# Apparent activation energy of oxide growth: fixed thickness or fixed time

Linear-parabolic oxidation has two rate constants, each with its own activation energy. An Arrhenius plot of growth data therefore has a slope that mixes the two, and the mixture depends on what is plotted and what is held fixed. For an oxide of thickness $x$ grown from bare silicon:

- the growth rate, compared at fixed thickness, has
$$E_v=\frac{A\,E_L+2x\,E_P}{A+2x};$$
- the thickness, compared at fixed time, has
$$E_x=\frac{A\,E_L+x\,E_P}{A+2x}.$$

For thick oxide the first tends to $E_P$ and the second to $E_P/2$. This page derives both results twice and applies them to a model of a 300 nm steam oxide on (100) silicon at 950 °C.

## Growth law and conventions

Oxidant diffuses through the oxide with diffusivity $D$ and reacts at the silicon interface with rate coefficient $k$. Let $C^*$ be its concentration at the outer surface of the oxide, $C_i$ its concentration at the interface, and $N$ the number of oxidant molecules built into unit volume of oxide. In steady state the two fluxes are equal,
$$\frac{D(C^*-C_i)}{x}=kC_i ,$$
so $C_i=C^*/(1+kx/D)$. The growth rate $v=kC_i/N$ becomes
$$v=\frac{dx}{dt}=\frac{B}{A+2x},\qquad B=\frac{2DC^*}{N},\qquad A=\frac{2D}{k}.$$

$B$ is the parabolic rate constant. The linear rate constant is $L=B/A=kC^*/N$. The length $A$ sets the scale on which an oxide counts as thin or thick.

Let $\beta=1/(k_BT)$. The rate constants follow
$$B=B_0e^{-\beta E_P},\qquad L=L_0e^{-\beta E_L},$$
with constant prefactors. The apparent activation energy of a positive quantity $y$ is
$$E_y=-\frac{\partial\ln y}{\partial\beta},$$
and the variable held fixed must be named. This energy is positive when $y$ rises with temperature. Logarithms turn products into sums, so the energy of a product is the sum of the energies of its factors, and the energy of $y^n$ is $nE_y$. Since $A=B/L$,
$$E_A=E_P-E_L .$$
The length $A$ is thus itself a function of temperature, and a derivation that froze it would give a wrong slope.

## Route 1: scaled closed solution

This route solves the growth law first and then follows how the solution scales with temperature.

### Solution

Separate the variables, $(A+2x)\,dx=B\,dt$, and integrate from $x=0$ at $t=0$:
$$x^2+Ax=Bt .$$
Introduce the dimensionless thickness and time
$$g=\frac{x}{A},\qquad \tau=\frac{Bt}{A^2}.$$
Then $g^2+g=\tau$, whose positive root is
$$g(\tau)=\frac{\sqrt{1+4\tau}-1}{2}.$$
Temperature enters $x=A\,g(\tau)$ in two places: through the scale $A$ and through the argument $\tau$.

### Thickness at fixed time

At fixed $t$ the energy of $\tau$ is
$$E_\tau=E_P-2E_A=2E_L-E_P .$$
The root gives $dg/d\tau=1/\sqrt{1+4\tau}=1/(1+2g)$. The logarithmic slope of $g$ is therefore
$$m=\frac{d\ln g}{d\ln\tau}=\frac{\tau}{g(1+2g)}=\frac{1+g}{1+2g},$$
where the last step uses $\tau=g(1+g)$. By the chain rule,
$$E_x=E_A+mE_\tau=(E_P-E_L)+\frac{1+g}{1+2g}\,(2E_L-E_P).$$
Put everything over $1+2g$ and collect terms in the numerator:

- the factor of $E_P$ is $(1+2g)-(1+g)=g$;
- the factor of $E_L$ is $-(1+2g)+2(1+g)=1$.

Hence
$$E_x=\frac{E_L+gE_P}{1+2g}=\frac{A\,E_L+x\,E_P}{A+2x}.$$

### Rate at fixed thickness

In the same variables the rate is $v=L/(1+2g)$. Now $x$ is fixed, so $g=x/A$ has the energy $-E_A=E_L-E_P$. The factor $1+2g$ has the logarithmic slope $2g/(1+2g)$ with respect to $g$, which gives
$$E_v=E_L-\frac{2g}{1+2g}(E_L-E_P)=\frac{E_L+2gE_P}{1+2g}=\frac{A\,E_L+2x\,E_P}{A+2x}.$$

Both results are now established by the first route.

## Route 2: delay accumulated during growth

This route never solves for $x(t)$. It asks how far a slightly cooler wafer falls behind while both wafers grow.

### Rate at fixed thickness

The time needed per unit thickness is a sum of two Arrhenius terms,
$$\frac1v=\frac1L+\frac{2x}{B}.$$
At fixed $x$, differentiation with respect to $\beta$ multiplies the first term by $E_L$ and the second by $E_P$. Since $E_v=\partial\ln(1/v)/\partial\beta$,
$$E_v=\frac{E_L/L+2xE_P/B}{1/L+2x/B}=\frac{A\,E_L+2x\,E_P}{A+2x}.$$
So $E_v$ is an average of the two energies, weighted by the share of each step in the time per unit thickness. The weight of $E_L$ is $A/(A+2x)$, which equals $C_i/C^*$.

### Equation for the delay

Regard the thickness as a function $x(t,\beta)$ and let $u=\partial x/\partial\beta$ at fixed $t$. Differentiate the growth law $\partial x/\partial t=v(x,\beta)$ with respect to $\beta$:
$$\frac{\partial u}{\partial t}=\frac{\partial v}{\partial x}\,u-E_v\,v .$$
The last term follows from the definition of $E_v$ at fixed thickness. Now write $u=-v\,w$. Along the growth of one wafer $dv/dt=v\,\partial v/\partial x$, so the left side is
$$\frac{\partial u}{\partial t}=-v\,\frac{\partial v}{\partial x}\,w-v\,\frac{dw}{dt},$$
while the right side is $-v\,(\partial v/\partial x)\,w-E_v v$. The terms in $\partial v/\partial x$ cancel, and division by $-v$ leaves
$$\frac{dw}{dt}=E_v .$$
Both wafers start bare, so $u=0$ and $w=0$ at $t=0$. Therefore
$$w=\int_0^t E_v\,dt' .$$

The quantity $w$ has a direct meaning. If $\beta$ is raised by a small $\delta\beta$, the thickness at time $t$ changes by $-v\,w\,\delta\beta$. To first order, the cooler wafer is late by the time $w\,\delta\beta$.

### Thickness at fixed time

With $E_x=-u/x$,
$$E_x=\frac{v}{x}\int_0^t E_v\,dt' .$$
Change the variable of integration to thickness with $dt'=dx'/v(x')=(A+2x')\,dx'/B$. The denominator of $E_v$ cancels:
$$\int_0^t E_v\,dt'=\frac1B\int_0^x(A\,E_L+2x'E_P)\,dx'=\frac{x\,(A\,E_L+x\,E_P)}{B}.$$
Multiplication by $v/x=B/[x(A+2x)]$ gives
$$E_x=\frac{A\,E_L+x\,E_P}{A+2x},$$
in agreement with Route 1.

### Where the factor of one half comes from

Let $E_t$ be the energy obtained from the time needed to reach a fixed thickness, $E_t=\partial\ln t/\partial\beta$. The sign is chosen so that a time that shortens on heating gives a positive energy. The delay is $\delta t=w\,\delta\beta$, so
$$E_t=\frac{w}{t}=\frac1t\int_0^tE_v\,dt'=\frac{A\,E_L+x\,E_P}{A+x}.$$
This is the average of $E_v$ over the growth time. The last form uses the growth time $t=\int_0^x dx'/v=x(A+x)/B$. It follows that
$$E_x=\frac{vt}{x}\,E_t,\qquad \frac{vt}{x}=\frac{A+x}{A+2x}.$$
The factor $vt/x$ is the present growth rate divided by the mean growth rate $x/t$. It falls from 1 for thin oxide to $1/2$ for thick oxide. A given delay costs less thickness when growth has slowed, and this turns $E_P$ into $E_P/2$.

## What each route assumes

**Both routes** use these premises:

- The growth law is $v=B/(A+2x)$, with $A$ and $B$ constant during a run. Each run is isothermal and at constant oxidant pressure.
- Runs at different temperatures have the same oxidant pressure.
- Growth starts from bare silicon, $x=0$ at $t=0$.
- $E_P$ and $E_L$ are the logarithmic slopes of $B$ and $L$ at the temperature considered. If the prefactors vary with temperature, the derivations still hold with the local slopes $-d\ln B/d\beta$ and $-d\ln L/d\beta$.

**Route 1** also needs the integrated law in a form with a single dimensionless group $\tau$. Bare silicon provides this. An initial oxide $x_i$ would add a second group, $x_i/A$, which varies with temperature as well.

**Route 2** needs a positive rate $v(x,\beta)$ that is smooth in both arguments, and a starting thickness that does not depend on temperature. The relation $E_x=(v/x)\int_0^tE_v\,dt'$ follows from these premises alone. The linear-parabolic form enters when the integral is evaluated.

An initial oxide $x_i$ that is the same at all temperatures is therefore easy to include in Route 2. The thickness integral starts at $x_i$ instead of zero, and
$$E_x=\frac{A\,E_L(x-x_i)+E_P(x^2-x_i^2)}{x\,(A+2x)}.$$
Here $x$ is the total thickness. For $x_i=0$ the earlier result returns.

## Limits and ordering

| Regime | $E_v$, fixed $x$ | $E_x$, fixed $t$ | $E_t$, fixed $x$ |
|---|---|---|---|
| $x/A\to0$ | $E_L$ | $E_L$ | $E_L$ |
| $x/A\to\infty$ | $E_P$ | $E_P/2$ | $E_P$ |

The thick limit of $E_x$ can be read from the integrated law: for $x\gg A$ it reduces to $x\approx\sqrt{Bt}$, and the square root halves the energy of $B$.

The difference between the two main energies is
$$E_v-E_x=\frac{x\,E_P}{A+2x},$$
which is positive for $E_P>0$ and $x>0$. If also $E_L>E_P$, then $E_t>E_v$, because $E_t$ gives $E_L$ the larger weight $A/(A+x)$. The order is then $E_t>E_v>E_x$.

The fixed-time energy need not lie between $E_P$ and $E_L$. For $E_L>E_P>0$ it drops below $E_P$ when
$$x>A\left(\frac{E_L}{E_P}-1\right).$$

## Worked model: steam oxide on (100) silicon

The model takes these assumed parameters at 950 °C: $B$ = 66 nm²/s, $L$ = 0.11 nm/s, $E_P$ = 0.8 eV and $E_L$ = 2.0 eV. The results below belong to this model.

1. The length scale is $A=B/L$ = 600 nm.
2. The time to grow 300 nm from bare silicon is $t=(x^2+Ax)/B$ = 68.2 min.
3. The growth rate at that thickness is $v$ = 0.0550 nm/s.

The apparent energies at this thickness are:

| Plotted quantity | Held fixed | Energy (eV) |
|---|---|---|
| Growth rate | thickness | 1.40 |
| Thickness | time | 1.20 |
| Reciprocal growth time | thickness | 1.60 |

The three values come from one growth law and one pair of activation energies. Their differences do not indicate different mechanisms. In this model $E_x$ falls below $E_P$ beyond a thickness of 900 nm.

The three apparent energies $E_t$, $E_v$ and $E_x$ are compared as functions of oxide thickness, with $A$ = 600 nm, $E_P$ = 0.8 eV and $E_L$ = 2.0 eV held fixed. They nearly coincide close to $E_L$ for thin oxide and separate as the oxide thickens. $E_t$ and $E_v$ then level off towards $E_P$, while $E_x$ crosses that level and continues towards $E_P/2$.

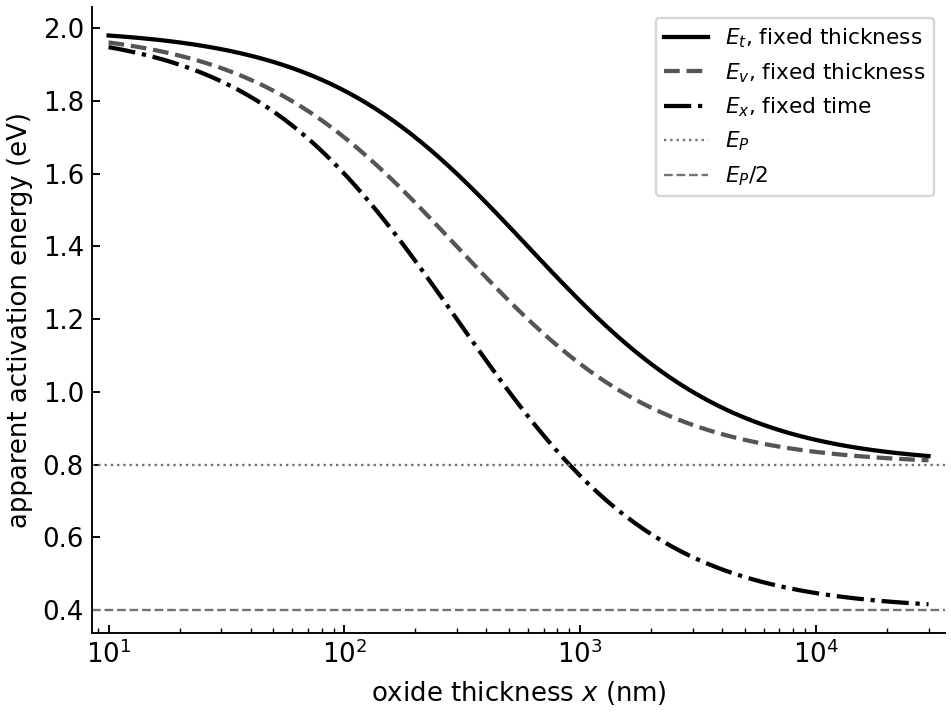

### Check with three furnace temperatures

Now recompute $B$, $L$ and $A$ from their Arrhenius laws at temperatures 10 K below and above the central one. The thickness column uses the growth time from step 2. The rate column is evaluated at a thickness of 300 nm in every row.

| $T$ (°C) | $A$ (nm) | $x$ at fixed $t$ (nm) | $v$ at fixed $x$ (nm/s) |
|---|---|---|---|
| 940 | 659 | 272.3 | 0.04924 |
| 950 | 600 | 300.0 | 0.05500 |
| 960 | 547 | 328.1 | 0.06119 |

The straight line through the outer two points of an Arrhenius plot gives 1.20 eV for the thickness and 1.40 eV for the rate. The formulas give 1.20 eV and 1.40 eV.

### Temperature tolerance

Since $d\beta/dT=-1/(k_BT^2)$, the thickness after a fixed time responds to the furnace temperature as
$$\frac{\partial x}{\partial T}=\frac{x\,E_x}{k_BT^2}.$$
The model gives 2.79 nm/K. Inserting $E_v$ here by mistake would multiply the answer by 1.17.

To keep the thickness constant when the temperature shifts, adjust the time by
$$\frac{\delta t}{t}=-\frac{E_t}{k_BT^2}\,\delta T .$$
For a shift of +1 K the model asks for a run shorter by 50.8 s. This correction takes $E_t$, because the thickness is now the fixed quantity.

## Extracting $E_P$ and $E_L$ from measured slopes

Suppose $A$ is known at the temperature of interest, and both $E_v$ and $E_x$ have been measured at the same thickness $x>0$. Their difference gives
$$E_P=\frac{A+2x}{x}\,(E_v-E_x).$$
Insert this into the formula for $E_v$ and solve for $E_L$:
$$E_L=\frac{A+2x}{A}\,(2E_x-E_v).$$
With the model's values of $E_v$ and $E_x$ these relations return 0.800 eV and 2 eV, the two energies that were put in.